## Explicit Euler integration of a two-state rate equation

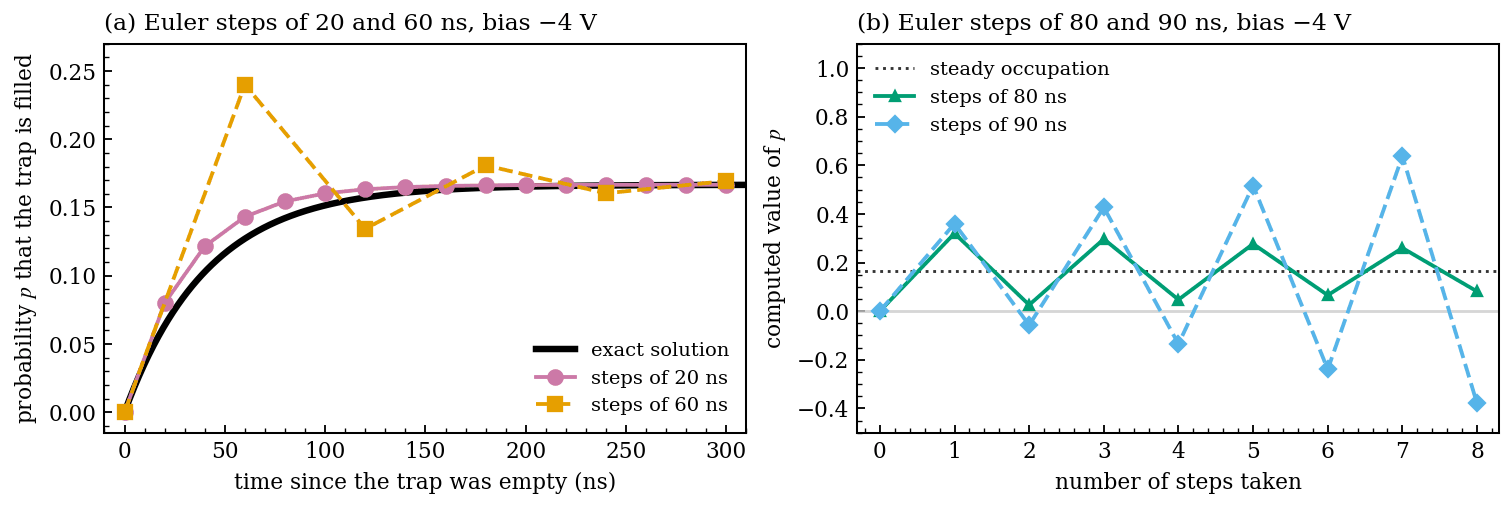

For a two-state system with constant rates, the explicit Euler method replaces exponential relaxation by a geometric sequence. The example is a model electron trap in an insulating film between two electrodes, biased at −4 V, with round-number couplings and double occupation excluded. If $C$ is the total capture rate of the empty trap and $E$ the total emission rate of the filled one, the filled probability $p$ obeys

$$\frac{dp}{dt}=C-\Lambda p,\qquad \Lambda=C+E,\qquad p_s=\frac{C}{\Lambda},$$

where $p_s$ is the steady occupation. A step of length $h$ multiplies the deviation $p-p_s$ by $1-\Lambda h$. The sequence is monotonic for $h<1/\Lambda$, alternates with decreasing amplitude for $1/\Lambda<h<2/\Lambda$, and diverges for $h>2/\Lambda$.

**Estimating the stability limit.** The limiting step $h_c=2/\Lambda$ is not plotted, but one coarse step and the plateau determine it. Starting from an empty trap, the first Euler value is $p_1=Ch$, because the method follows the initial tangent of the exact solution. The height of the first orange square after the origin in panel (a), divided by its time, therefore gives the capture rate without discretization error: $C\approx4.0\times10^{6}\ \mathrm{s^{-1}}$. The plateau lies at about one sixth, so

$$\Lambda=\frac{C}{p_s}\approx2.4\times10^{7}\ \mathrm{s^{-1}},\qquad h_c=\frac{2}{\Lambda}\approx83\ \mathrm{ns}.$$

The two step lengths in panel (b) bracket this limit. Since $p_1/p_s=\Lambda h$, the criterion also has a graphical form: a run started from the empty trap diverges if its first marker stands more than twice as high as the dotted line. The second marker gives the same verdict by its sign, because

$$p_2=Ch(2-\Lambda h).$$

At step 2, the teal and light-blue markers lie on opposite sides of the grey zero line.

**Stability and positivity.** This agreement between sign and stability is specific to the empty initial state. From a filled trap the first value is $1-Eh$. With $E=\Lambda-C\approx2.0\times10^{7}\ \mathrm{s^{-1}}$, a step of 80 ns gives $1-1.6=-0.6$, although the deviation still decays in later steps. To keep $p$ between 0 and 1 for every admissible initial value requires

$$h\le\min\left(\frac{1}{C},\frac{1}{E}\right)\approx50\ \mathrm{ns}.$$

The orange sequence exceeds this bound, yet all its values are admissible probabilities; the same step applied to a filled trap would give $-0.2$. A positive trajectory from one initial state thus does not establish that the discrete map preserves probabilities.